Dear colleague,

Depolarisation gives the dipole shift at an oxide-oxide interface a maximum as a function of density, but weakly polarisable dipoles complete their monolayer before reaching it. This problem locates the dividing line.

Problem

Model the Mg dipoles of a gate stack as point dipoles on an infinite square lattice of areal density N and spacing a = N^(−1/2). All carry the same moment p along the normal z and polarise along z alone:

p = p₀ + 4πε₀αE.

Here α is the polarisability volume and E is the z component of the field of all other dipoles. The oxides form a uniform background whose screening is absorbed in p₀ and α, so fields take their vacuum form. The coverage θ = N/N₁ is restricted to θ ≤ 1.

Assume the model parameters p₀ = 6 × 10⁻³¹ C m, α = 0.002 nm³ and monolayer density N₁ = 10 nm⁻²; all results belong to this model.

(a) Derive the shift ΔV, the area-averaged potential on the +z side minus that on the −z side, and locate its maximum.
(b) Find the largest shift attainable with these data.
(c) Which polarisabilities bring the maximum below one monolayer? Evaluate it for an assumed α = 0.01 nm³.

Solution

(a) Averaged over the plane, dipoles p = qd form two sheets of charge density ±Nq a distance d apart. The field between them has magnitude Nq/ε₀, so ΔV = Np/ε₀.

A dipole at distance r in the plane contributes −p/(4πε₀r³) to E. Summing over the lattice gives

E = −SpN^(3/2)/(4πε₀), with S = Σ (i² + j²)^(−3/2),

where the sum covers all integer pairs except (0, 0). By Jacobi's two-square theorem, S = 4ζ(3/2)β(3/2) = 9.034, with ζ the Riemann zeta function and β the Dirichlet beta function.

Put c = Sα and u = cN^(3/2). Then p = p₀ − up, so

p = p₀/(1 + u) and ΔV = Np₀/[ε₀(1 + u)].

Since N du/dN = 3u/2,

dΔV/dN = (p₀/ε₀)(1 − u/2)/(1 + u)².

The slope changes from positive to negative at u = 2. At this maximum each moment has fallen to p₀/3, and

N* = (2/c)^(2/3), ΔV* = N*p₀/(3ε₀).

(b) Without depolarisation a monolayer would give

N₁p₀/ε₀ = (1.00 × 10¹⁹ m⁻²)(6 × 10⁻³¹ C m)/(8.85 × 10⁻¹² C V⁻¹ m⁻¹) = 678 mV.

With c = 0.0181 nm³, the maximum would need N* = 23.1 nm⁻², or θ* = 2.31, outside the allowed range. The shift therefore rises all the way to the monolayer, where

u = (0.0181 nm³)(10 nm⁻²)^(3/2) = 0.571.

Each moment retains the fraction 0.636 of p₀, and the largest attainable shift is

ΔV = 678 mV/1.571 = 431 mV.

(c) The condition N* < N₁ requires α > α₁, where

α₁ = 2/[S N₁^(3/2)] = 0.00700 nm³.

In terms of this threshold, the coverage of maximum shift is

θ* = (α₁/α)^(2/3),

independent of p₀. For α = 0.01 nm³ it is θ* = 0.788, and

ΔV* = θ*N₁p₀/(3ε₀) = 178.1 mV.

Completing this monolayer raises u to 2.86 and lowers the shift to 175.7 mV. Denser packing thus reduces the shift between θ* and 1 when α > α₁, while for the weakly polarisable Mg dipoles of part (b) every increase in coverage up to the monolayer increases it.

Does the shift peak before the monolayer is complete? The plot shows ΔV against θ for α = 0.002 nm³, α = α₁ = 0.00700 nm³ and α = 0.01 nm³, at fixed p₀ = 6 × 10⁻³¹ C m and N₁ = 10 nm⁻², together with the straight line ΔV = θN₁p₀/(3ε₀) on which every maximum lies. The Mg curve stays above this line and is still rising at θ = 1, the threshold curve meets it exactly at the monolayer, and the most polarisable dipoles cross it at their shallow maximum, θ* = 0.788.

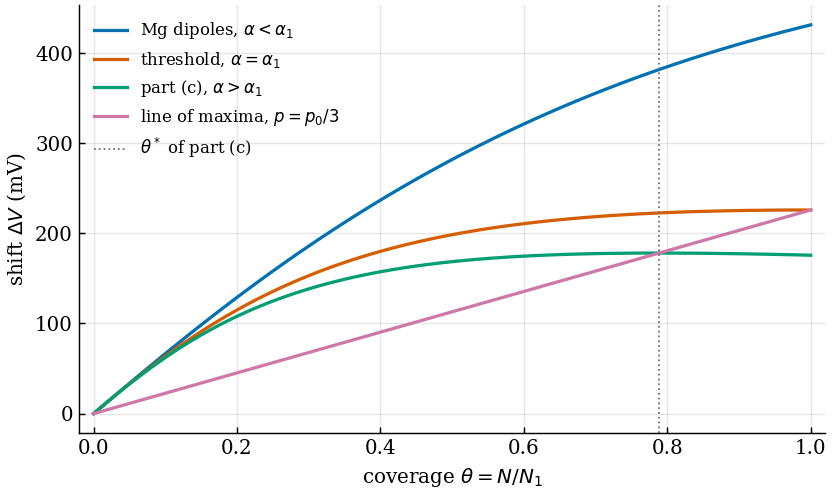

With best regards